State independence of response poles about non-stationary states

A field that is switched off at t = 0 leaves N electrons in a superposition of energy eigenstates. The linear response of that state to a weak probe has its poles at differences of the energy eigenvalues. The amplitudes of the superposition fix the residues and do not move the poles. An adiabatic density-functional kernel can destroy this property and make the pole positions depend on the populations.

Premises and conventions

Atomic units are used (ħ = mₑ = e = 4πε₀ = 1), so energies and frequencies are both measured in hartree. An asterisk denotes the complex conjugate.

(P1) For t ≥ 0 the electrons have the time-independent Hamiltonian H = −½ Σ_i ∇_i² + V, which is bounded below. The real multiplicative potential V contains the attraction of fixed nuclei and the electron repulsion. The eigenstates |k⟩, with energies E_k, form a complete orthonormal set, and a sum over k includes the integral over the continuum. Transition frequencies are written ω_kn = E_k − E_n.

(P2) The state at t = 0 is a normalised superposition of finitely many bound states, |Ψ⟩ = Σ_n c_n|n⟩. A state n is populated if c_n ≠ 0, and its population is p_n = |c_n|². Within a degenerate level the basis is chosen so that the projection of Ψ lies along one basis vector. Different populated states then have different energies. The indices m and n run over populated states, and k runs over all states.

(P3) The probe adds η(t)B to H, and the observable is A. Here A = Σ_i a(r_i) and B = Σ_i b(r_i), with real smooth functions a and b such that A|n⟩ and B|n⟩ are normalisable and have finite mean energy. Matrix elements are written A_mk = ⟨m|A|k⟩.

The response function χ is defined by the change of ⟨A⟩ to first order in η:

δ⟨A⟩(t) = ∫₀^t χ(t, t′) η(t′) dt′.  (1)

It is the density response function integrated with a(r) and b(r′), so a statement for all a and b is a statement about the density response. Its transform in the delay τ = t − t′ is

χ̃(t, ω) = ∫₀^∞ χ(t, t − τ) exp(iωτ) dτ,  Im ω > 0.  (2)

For τ > t the earlier time precedes the switch-off. There χ is defined by evolving Ψ backward with H, without the field that prepared it.

Results

Result 1 (poles). Under P1 to P3,

χ̃(t, ω) = Σ_n Σ_k [ R_kn(t)/(ω − ω_kn) − R_kn(t)*/(ω + ω_kn) ],  (3)

R_kn(t) = Σ_m c_m* c_n exp(iω_mn t) A_mk B_kn.  (4)

Every pole lies at ±(E_k − E_n) with n populated. The amplitudes and the time t enter through the residues alone. If t′ is held fixed in place of t, every pole again lies at ±(E_k − E_n) for some k and some populated n.

Result 2 (signs). For the dipole response, A = B = Z = Σ_i z_i, define the strength of the transition n → k as F_kn(t) = 2ω_kn Re R_kn(t). Its average over t is

⟨F_kn⟩ = p_n f(n → k),  f(n → k) = 2ω_kn |Z_kn|².  (5)

For a dipole-allowed transition the oscillator strength f is positive in absorption (E_k > E_n) and negative in emission (E_k < E_n).

Result 3 (f-sum rule). For every set of amplitudes and at every t,

Σ_n Σ_k F_kn(t) = N.  (6)

The fourth result concerns a Kohn–Sham model with three premises of its own.

(M1) One electron occupies the orbital C₁φ₁ + C₂φ₂. The functions φ₁ and φ₂ are real eigenfunctions of H of opposite parity, with ω₀ = E₂ − E₁ > 0 and D = ⟨φ₁|z|φ₂⟩ ≠ 0. The equation of motion is projected on these two functions. The population p and the phase θ are defined by p = |C₂|² and C₁*C₂ = √(p(1 − p)) exp(−iθ).

(M2) The Hartree-exchange-correlation potential is adiabatic, meaning that it depends on the density ρ at the same instant, and has the form

V_Hxc(r, t) = ∫ f_Hxc(r, r′) [ρ(r′, t) − φ₁(r′)²] d³r′.  (7)

The kernel f_Hxc is real, symmetric, independent of the state and unchanged when both arguments are inverted. With Δ = φ₂² − φ₁², it defines two numbers:

J = ∫∫ Δ(r) f_Hxc(r, r′) Δ(r′) d³r d³r′,
Q = ∫∫ φ₁(r)φ₂(r) f_Hxc(r, r′) φ₁(r′)φ₂(r′) d³r d³r′.  (8)

(M3) The quantities ω₀ + 2Q, ω₀ + J and ω₀ + J − 2Q are positive.

Result 4 (adiabatic shift). In this model the quantity

W = αp + ½βp²,  α = ω₀ + 2Q cos²θ,  β = J − 4Q cos²θ,  (9)

is conserved when the probe is absent. A superposition oscillates with the frequency

Ω(W) = 2π/T(W),  T(W) = ∫₀^2π dθ/√(α² + 2βW),  (10)

and the poles of its dipole response at fixed t′ lie at odd multiples of ±Ω(W). The frequency Ω is the same for all states if and only if J = Q = 0. To first order in J and Q,

Ω = ω₀ + Q + (J − 2Q)p.  (11)

Proof of Results 1 to 3

Step 1. The response as a commutator. Let A(t) = exp(iHt) A exp(−iHt), and define B(t) likewise. In the interaction picture the state obeys i d|Ψ_I⟩/dt = η(t)B(t)|Ψ_I⟩, with |Ψ_I(0)⟩ = |Ψ⟩. One iteration gives, to first order in η,

|Ψ_I(t)⟩ = |Ψ⟩ − i ∫₀^t η(t′) B(t′)|Ψ⟩ dt′.

Insert this in ⟨Ψ_I(t)|A(t)|Ψ_I(t)⟩. The correction to the ket contributes −iA(t)B(t′), and the correction to the bra contributes +iB(t′)A(t). Comparison with (1) gives, for t ≥ t′,

χ(t, t′) = −i ⟨Ψ|[A(t), B(t′)]|Ψ⟩.  (12)

This step does not require Ψ to be stationary. Since A and B are Hermitian, the two terms of the commutator have complex-conjugate expectation values. Hence χ = −i(G − G*), with G(t, t′) = ⟨Ψ|A(t)B(t′)|Ψ⟩.

Step 2. Separation of the two times. Expand the bra and the ket by P2 and insert the complete set of states k between the operators:

G(t, t′) = Σ_m Σ_n Σ_k c_m* c_n A_mk B_kn exp(iω_mk t + iω_kn t′).  (13)

Put t′ = t − τ. Because ω_mk + ω_kn = ω_mn, the phase becomes ω_mn t − ω_kn τ. The factor that contains τ does not depend on m, so the sum over m can be done first, and it yields the coefficient (4). Therefore

χ(t, t − τ) = −i Σ_n Σ_k [ R_kn(t) exp(−iω_kn τ) − R_kn(t)* exp(iω_kn τ) ].  (14)

Step 3. The transform. By the Cauchy–Schwarz inequality, Σ_k |A_mk B_kn| does not exceed the product of the norms of A|m⟩ and B|n⟩, which is finite by P3. The series (14) thus converges absolutely and uniformly in τ, and for Im ω > 0 it may be integrated term by term. With

∫₀^∞ exp[i(ω ∓ ω_kn)τ] dτ = i/(ω ∓ ω_kn),

the result is (3). Each discrete state k supplies simple poles at ±ω_kn, and the continuum supplies cuts along the real axis. The denominators contain eigenvalues of H and nothing else. The numerator R_kn contains the factor c_n, so an unpopulated n contributes nothing. A change of the amplitudes can create a line or remove it, but cannot displace it.

If the probe time is held fixed, put t = t′ + τ in (13). The phase becomes ω_mn t′ − ω_km τ. The sum over n can now be done first, and every pole lies at ±ω_km for some k and some populated m. For t′ ≥ 0 this form needs no backward evolution. Result 1 is proved.

Step 4. Signs of the residues. For a line at frequency ν > 0, equation (3) gives the residue

S(ν, t) = Σ₊ R_kn(t) − Σ₋ R_kn(t)*,

where Σ₊ runs over the discrete transitions with ω_kn = ν and Σ₋ over those with ω_kn = −ν. For the dipole response the line strength 2ν Re S is therefore the sum of F_kn over both groups.

By P2, the frequency ω_mn is nonzero for m ≠ n. These interference terms of (4) oscillate in t and average to zero. The term m = n remains, and for A = B = Z it equals p_n|Z_kn|². Multiplication by 2ω_kn gives (5), whose sign is that of ω_kn. This proves Result 2.

Since f(k → n) = −f(n → k), two populated states n and k, with n the lower, contribute the average strength (p_n − p_k) f(n → k) to their common line. This contribution vanishes at equal populations and is negative when the upper state has the larger one.

Step 5. The sum rule. The slope of χ at τ = 0 can be computed in two ways. The finite mean energies in P3 allow (14) to be differentiated term by term, which gives

∂χ/∂τ = −2 Σ_n Σ_k ω_kn Re R_kn(t) at τ = 0.

In (12), the derivative of B(t − τ) with respect to τ is −i[H, B(t − τ)]. The same slope is therefore −⟨[A, [H, B]]⟩, taken in the state at time t. The potential V commutes with B, and the kinetic energy gives

[H, B] = −Σ_i [ ½∇²b(r_i) + ∇b(r_i)·∇_i ].

The first term commutes with A. For the second, [a, −∇b·∇] = ∇a·∇b. Hence [A, [H, B]] = Σ_i ∇a(r_i)·∇b(r_i), and equating the two slopes gives

2 Σ_n Σ_k ω_kn Re R_kn(t) = ∫ ρ(r, t) ∇a·∇b d³r.  (15)

For a = b = z the right side is ∫ρ d³r = N, which proves Result 3. Averaging (6) over t shows that the terms (5) alone add up to N. The interference terms thus cancel in the total at every instant.

Proof of Result 4

Any Kohn–Sham scheme that reproduces the density for every probe reproduces χ, and so has to obey Result 1. For one electron, V_Hxc = 0 does this, because the Kohn–Sham equation is then the Schrödinger equation. Steps 1 to 3 also hold for a fixed Hamiltonian projected on two orbitals. Any movement of the poles in the model is therefore caused by the potential (7).

Step 6. Equations of motion. Write 2C₁*C₂ = u + iv, so that

u = 2√(p(1 − p)) cos θ,  v = −2√(p(1 − p)) sin θ.

The density satisfies ρ − φ₁² = pΔ + uφ₁φ₂, and ⟨z⟩ = Du. The function Δ is even and φ₁φ₂ is odd, so by M2 the kernel has no matrix element between them. With the probe η(t)z, the Kohn–Sham matrix h then has the level spacing and the coupling

ε = h₂₂ − h₁₁ = ω₀ + Jp,  h₁₂ = Qu + Dη.

The amplitudes obey i dC₁/dt = h₁₁C₁ + h₁₂C₂ and i dC₂/dt = h₁₂C₁ + h₂₂C₂. The product rule gives

d(C₁*C₂)/dt = −iε C₁*C₂ − ih₁₂(1 − 2p).

Its real and imaginary parts, together with dp/dt = 2 Re(C₂* dC₂/dt), are

du/dt = εv,  dv/dt = −εu − 2h₁₂(1 − 2p),  dp/dt = −h₁₂v.  (16)

Step 7. The free orbit. Set η = 0 and define W = ω₀p + ½Jp² + ½Qu². By (16),

dW/dt = ε(−Quv) + Qu(εv) = 0.

Substituting u² = 4p(1 − p)cos²θ puts W in the form (9). For 0 < p < 1 the phase advances at the rate

dθ/dt = (v du/dt − u dv/dt)/(u² + v²) = ω₀ + Jp + 2Q(1 − 2p)cos²θ = α + βp.  (17)

This rate is linear in p and linear in cos²θ, both of which lie between 0 and 1. Its minimum is therefore one of the four corner values ω₀, ω₀ + 2Q, ω₀ + J and ω₀ + J − 2Q, which are positive by M1 and M3. So θ increases steadily.

The same expression α + βp is ∂W/∂p. At fixed θ, W thus rises with the population, from 0 at p = 0 to ω₀ + J/2 at p = 1. Each W between these limits determines one p for each θ, and the orbit closes when θ has advanced by 2π. From (9), (α + βp)² = α² + 2βW, so dt = dθ/√(α² + 2βW). Integration over one turn gives (10).

Step 8. Response about the orbit. At fixed W, both p and dθ/dt are functions of cos²θ. Let t₀ be a time at which θ = 0, and put ξ = Ω(t − t₀). Then u is even in ξ and changes sign when ξ increases by π, so its Fourier series is

u = Σ_j U_j(W) cos jξ,  j = 1, 3, 5, …

The phase θ reaches π/2 after a quarter period, so u has the sign of cos ξ. It follows that U₁ > 0.

By (1), the response χ(t′ + τ, t′) is the change of ⟨z⟩ per unit κ after a weak impulse η(t) = κδ(t − t′). According to (16), the impulse leaves u unchanged and changes p by −κDv. It therefore changes W by δW = −κDεv, with ε and v taken at t′. It also shifts ξ by an amount δξ proportional to κ. Afterwards the state runs on the neighbouring orbit, with that orbit's frequency. To first order in κ,

δu = Σ_j { (dU_j/dW) δW cos jξ − jU_j [δξ + (dΩ/dW) δW τ] sin jξ },  (18)

where ξ = ξ(t′) + Ωτ, and χ = D δu/κ. Each term oscillates in τ at a frequency jΩ(W), so the transform has its poles at ±jΩ(W). The terms proportional to τ give double poles, because ∫₀^∞ τ exp(iλτ) dτ = −1/λ² for Im λ > 0. Since U₁ > 0, a double pole is present at ±Ω whenever (dΩ/dW) δW ≠ 0, whereas the poles in (3) are simple.

Step 9. The two stationary states. At p = 0 and p = 1 the unperturbed state has u = v = 0, and the change of p is of second order in η. With s = 1 − 2p = ±1, the linearised equations (16) combine to

d²u/dt² = −ε(ε + 2Qs)u − 2εsDη.

For η proportional to exp(−iωt), this gives χ̃ = 2sεD²/[ω² − ε(ε + 2Qs)]. The poles about φ₁ and about φ₂ lie at ±Ω₁ and ±Ω₂ respectively, where

Ω₁ = √(ω₀(ω₀ + 2Q)),  Ω₂ = √((ω₀ + J)(ω₀ + J − 2Q)).  (19)

These are the end values of (10). At the two ends the square root in (10) equals α and α + β respectively, and ∫₀^2π dθ/(λ + μ cos²θ) = 2π/√(λ(λ + μ)) for positive λ and λ + μ.

Step 10. Dependence on the state. Differentiating (10) twice under the integral gives

d²T/dW² = 3 ∫₀^2π β² (α² + 2βW)^(−5/2) dθ.  (20)

The right side is positive unless β vanishes for all θ, which requires J = Q = 0. In every other case T is strictly convex in W and cannot be constant. If J = Q = 0, then Ω = ω₀ for every state.

Finally, by (16) the variation of p along an orbit is of first order in Q. To first order in J and Q, p may therefore be held constant in (17) and cos²θ replaced by its mean ½. This gives Ω = ω₀ + Jp + Q(1 − 2p), which is (11). The term Jp is the change of the Kohn–Sham level spacing, and Q(1 − 2p) is the kernel correction weighted by the population difference. Result 4 is proved.

Numerical illustration: hydrogen prepared in 2p

Take one electron bound to a fixed proton, with

φ₁ = exp(−r)/√π (1s),  φ₂ = z exp(−r/2)/√(32π) (2p_z).

Their energies are −1/2 and −1/8, so ω₀ = 3/8 hartree, or 10.204 eV. The integrals below follow from ∫₀^∞ r^j exp(−λr) dr = j!/λ^(j+1) and from the directional averages 1/3 and 1/5 of (z/r)² and (z/r)⁴. The dipole element and the absorption strength are

D = 2⁷√2/3⁵ = 0.7449 bohr,  f₀ = 2ω₀D² = 2¹³/3⁹ = 0.4162.

Prepare the state √(1 − p) φ₁ + √p φ₂, so that p = 1 is the atom in 2p. The interference terms of (4) vanish for the dipole response, because no state k of definite parity is dipole-coupled to both φ₁ and φ₂. Transitions from 2p to higher bound levels have frequencies below 1/8. The pole at ω₀ thus comes from the transitions between 1s and 2p.

For a probe along z, Step 4 gives the line strength F_z = (1 − 2p)f₀. A probe along x or y couples 1s to an empty 2p orbital and does not couple 2p_z to 1s, so F_x = F_y = (1 − p)f₀. The mean over the three directions is F_mean = (1 − 4p/3)f₀. At p = 1 it is the direction-averaged emission strength,

f(2p → 1s) = −f₀/3 = −2¹³/3¹⁰ = −0.139.

No level other than 1s lies below 2p, and transitions within a level have zero strength. By (6), the upward transitions from 2p, continuum included, carry the direction-averaged strength 1.139.

For the adiabatic model take the contact kernel f_Hxc = gδ(r − r′), with the assumed strength g = 1 hartree bohr³. The integrals of φ₁⁴, φ₁²φ₂² and φ₂⁴ over space are 1/(8π), 1/(3⁵π) and 9/(2¹¹π). Equation (8) then gives

J = (g/π)(1/8 − 2/3⁵ + 9/2¹¹),  Q = g/(3⁵π),

that is, J = 1.05 eV and Q = 0.0356 eV, which satisfy M3. The prepared state has θ = 0, so W = (ω₀ + 2Q)p + ½(J − 4Q)p², with p the initial population. The last column of the table follows from (10).

p      pole of the atom (eV)      F_z      F_mean      Ω of the model (eV)
0      10.204      0.416      0.416      10.240
1/4      10.204      0.208      0.277      10.485
1/2      10.204      0      0.139      10.730
3/4      10.204      -0.208      0      10.974
1      10.204      -0.416      -0.139      11.218

Between 1s and 2p the pole of the model rises by 0.978 eV, a figure that rests on the assumed g and belongs to the model. The line of the atom stays at 10.204 eV, while its direction-averaged strength passes from 0.416 in absorption through zero to −0.139 in emission.

The pole of the model climbs almost linearly with the initial population p, while the pole of the atom stays at ω₀. The curves are drawn for the state √(1 − p) φ₁ + √p φ₂ and the contact kernel with g = 1 hartree bohr³. At this strength the full result (10) can hardly be told from the first-order line (11), which starts Q = 0.0356 eV above the atomic line and has the slope J − 2Q = 0.98 eV.

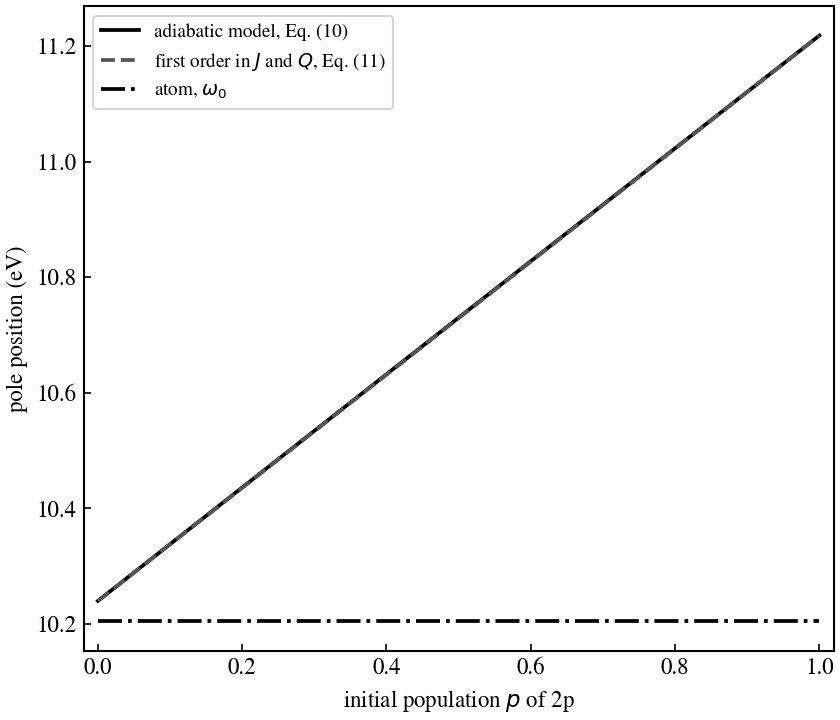

